Dear colleague,

For your balanced-coded single-level NAND after the long bake, choose the read reference at which the number of cells read as 1 equals the number stored as 1. The total number of misread cells is then at most twice the number at the best single reference, whatever the threshold distributions have become. Below are two separate proofs, the premises of each, and a model of a baked word that comes close to the factor two.

\subsection*{Conventions}

A word has $n$ cells. Cell $i$ stores the bit $c_i$, with 1 for the erased state and 0 for the programmed state, and has threshold voltage $t_i$ after the bake. A read at reference $v$ returns
\begin{equation}
r_i(v)=1 \ \mbox{ if } t_i<v, \qquad r_i(v)=0 \ \mbox{ if } t_i\ge v .
\label{read}
\end{equation}
Let $k=\sum_i c_i$ be the number of stored ones. A balanced code fixes $k=n/2$ for every word, so you know $k$ without knowing the data. Let $E(v)$ be the number of cells with $r_i(v)\ne c_i$, both kinds of error counting equally. Since $E$ takes integer values between 0 and $n$, it has a minimum $E_*$ over all $v$. A balanced reference $v_b$ is one that satisfies
\begin{equation}
\sum_i r_i(v_b)=k .
\label{balance}
\end{equation}
The claim is
\begin{equation}
E(v_b)\le 2E_* .
\label{claim}
\end{equation}

Sort the thresholds in ascending order. Condition (\ref{balance}) can be met when the $k$-th threshold lies strictly below the next one: any $v_b$ above the former and not above the latter will do. If the two coincide, no reference gives exact balance. The second derivation ends with a bound for that case.

\subsection*{First derivation: two monotone error counts}

Split the errors by kind. Let $A(v)$ be the number of stored ones with $t_i\ge v$, which are read as 0, and let $B(v)$ be the number of stored zeros with $t_i<v$, which are read as 1. Then
\begin{equation}
E(v)=A(v)+B(v).
\end{equation}
Raising $v$ can remove cells from the first group but cannot add any, so $A$ never increases with $v$. By the same reasoning $B$ never decreases.

The cells read as 1 are the $k-A(v)$ stored ones that are read correctly and the $B(v)$ stored zeros that are misread:
\begin{equation}
\sum_i r_i(v)=k-A(v)+B(v).
\label{count}
\end{equation}
At $v_b$ the left side equals $k$, hence
\begin{equation}
A(v_b)=B(v_b)=\frac{E(v_b)}{2}.
\label{half}
\end{equation}

Now take any competing reference $v$. If $v\ge v_b$, the misread zeros cannot have become fewer:
\begin{equation}
E(v)\ge B(v)\ge B(v_b)=\frac{E(v_b)}{2}.
\end{equation}
If $v<v_b$, the misread ones cannot have become fewer:
\begin{equation}
E(v)\ge A(v)\ge A(v_b)=\frac{E(v_b)}{2}.
\end{equation}
So $E(v_b)\le 2E(v)$ for every $v$. Taking $v$ to be a best reference gives (\ref{claim}).

\subsection*{Second derivation: distances between words}

This time do not separate the kinds of error. Treat the stored word $c$ and the read words $r(v)$ as binary strings, with Hamming distance and weight
\begin{equation}
D(x,y)=\sum_i |x_i-y_i|, \qquad w(x)=\sum_i x_i .
\end{equation}
Then $E(v)=D(c,r(v))$. For any two strings,
\begin{equation}
|w(x)-w(y)|=\Big|\sum_i (x_i-y_i)\Big|\le D(x,y).
\label{weight}
\end{equation}

For two reads of the same thresholds, equality holds. By (\ref{read}), every cell read as 1 at the lower reference is also read as 1 at the higher one. All nonzero differences $r_i(v)-r_i(v_b)$ therefore have the same sign, and
\begin{equation}
D(r(v),r(v_b))=|w(r(v))-w(r(v_b))| .
\label{nested}
\end{equation}
Balance means $w(r(v_b))=k=w(c)$. Inserting this in (\ref{nested}) and then using (\ref{weight}) gives
\begin{equation}
D(r(v),r(v_b))=|w(r(v))-w(c)|\le D(r(v),c)=E(v).
\end{equation}
The triangle inequality completes the proof:
\begin{equation}
E(v_b)=D(c,r(v_b))\le D(c,r(v))+D(r(v),r(v_b))\le 2E(v).
\end{equation}
Again $v$ is arbitrary, so (\ref{claim}) follows.

The same argument tells you what an imperfect balance costs. Suppose your reference $v'$ gives $k+\delta$ ones, with $\delta$ of either sign. Then $|w(r(v))-w(r(v'))|\le |w(r(v))-k|+|\delta|$, and the last two steps become
\begin{equation}
E(v')\le 2E_*+|\delta| .
\end{equation}
This covers coinciding thresholds and a reference that can be set in finite steps.

\subsection*{What each route assumes}

The first route needs $A$ non-increasing, $B$ non-decreasing, and $A=B$ at the chosen reference. Once these hold, it need not follow an individual cell from one read to another. It therefore also holds for expected counts. If $F_1(v)$ and $F_0(v)$ are the probabilities that a stored 1 and a stored 0 have a threshold below $v$, put
\begin{equation}
A(v)=k\,[1-F_1(v)], \qquad B(v)=(n-k)\,F_0(v),
\end{equation}
impose balance on these expectations, and read $E_*$ as the greatest lower bound of $A+B$. The thresholds may even be redrawn between reads, provided that $F_1$ and $F_0$ stay the same.

The second route, as written, needs each cell to keep one threshold through both reads being compared, because (\ref{nested}) rests on that. Two cells that exchange a low and a high threshold between reads show why: the words 10 and 01 have equal weight but distance 2. In return, the route works directly on the actual words and needs no separate counts of the two kinds of error.

Neither route assumes a shape for the distributions, a single peak, symmetry, or independence between cells. Neither uses $k=n/2$ in its inequalities; the balanced code serves to make $k$ known. Both compare references that are applied to all cells of the word alike.

\subsection*{The factor cannot be lowered}

Take eight cells with distinct thresholds whose stored bits, in ascending order of threshold, are
\begin{equation}
1,\;1,\;1,\;0,\;1,\;0,\;0,\;0 .
\end{equation}
Placing the reference above the lowest $0,1,\ldots,8$ cells gives
\begin{equation}
E=4,\;3,\;2,\;1,\;2,\;1,\;2,\;3,\;4 .
\end{equation}
Balance requires four cells read as 1 and gives two errors, while the minimum is one. No factor below two can hold for all thresholds.

\subsection*{A model of your baked word}

Consider a model word of $n=16384$ cells, half of them storing 1. Assume that the erased thresholds are Gaussian with mean $V_1=-2$ V and standard deviation $\sigma=0.4$ V. Assume also that a fraction $p=0.01$ of the programmed cells has lost its charge in the bake and now follows the erased distribution, while the rest is Gaussian with mean $V_0=1$ V and the same $\sigma$. These parameters are assumed, so the numbers below belong to the model. Define
\begin{equation}
Q(x)=\frac{1}{\sqrt{2\pi}}\int_x^\infty e^{-s^2/2}\,ds, \qquad x=\frac{v-V_1}{\sigma}, \qquad d=\frac{V_0-V_1}{2\sigma}.
\end{equation}
The expected error counts are
\begin{equation}
A=\frac n2\,Q(x), \qquad
B=\frac n2\,\Big[p\,\big(1-Q(x)\big)+(1-p)\,Q(2d-x)\Big].
\end{equation}
Differentiating their sum gives
\begin{equation}
\frac{dE}{dx}=\frac{n(1-p)}{2\sqrt{2\pi}}\Big[e^{-(2d-x)^2/2}-e^{-x^2/2}\Big],
\end{equation}
which is negative for $x<d$ and positive for $x>d$. The best reference is therefore the midpoint $(V_0+V_1)/2$, with
\begin{equation}
E_*=\frac n2\,\big[p+2(1-p)\,Q(d)\big].
\end{equation}
Balance, $A=B$, instead gives
\begin{equation}
(1+p)\,Q(x_b)=p+(1-p)\,Q(2d-x_b), \qquad E(v_b)=n\,Q(x_b).
\label{modelbalance}
\end{equation}
The left side falls with $x_b$ and the right side rises, so there is one solution.

In numbers, the best reference is $-0.500$ V with $83.4$ expected errors, and the balanced one is $-1.07$ V with $162$. Their ratio is $1.95$. At the best reference, $0.724$ stored ones and $82.6$ stored zeros are misread. Balance lowers the reference until the misread ones match the misread zeros in number, at $81.1$ of each.

The curves of misread ones and misread zeros cross at the balanced reference, where their total lies just below the bound $2E_*$. Plotted are the expected counts $A$, $B$ and $E=A+B$ against the read reference $v$ for the model word, with $n=16384$, $p=0.01$, $V_1=-2$ V, $V_0=1$ V and $\sigma=0.4$ V held fixed.

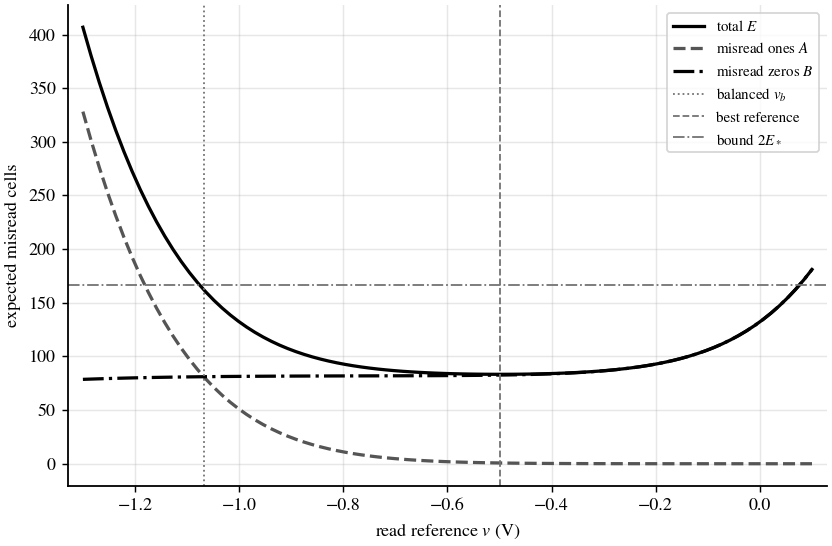

For well-separated main populations, let $d\to\infty$ at fixed $p>0$. Equation (\ref{modelbalance}) gives $Q(x_b)\ge p/(1+p)$, so $x_b$ stays bounded above and $Q(2d-x_b)\to0$. Hence
\begin{equation}
\frac{E(v_b)}{E_*}\to\frac{n\,p/(1+p)}{n\,p/2}=\frac{2}{1+p}.
\end{equation}
As $p$ then tends to zero, the ratio tends to two. A small group of fully discharged cells is thus enough to bring a baked word close to the bound, and the two proofs guarantee that no threshold distribution can take it further.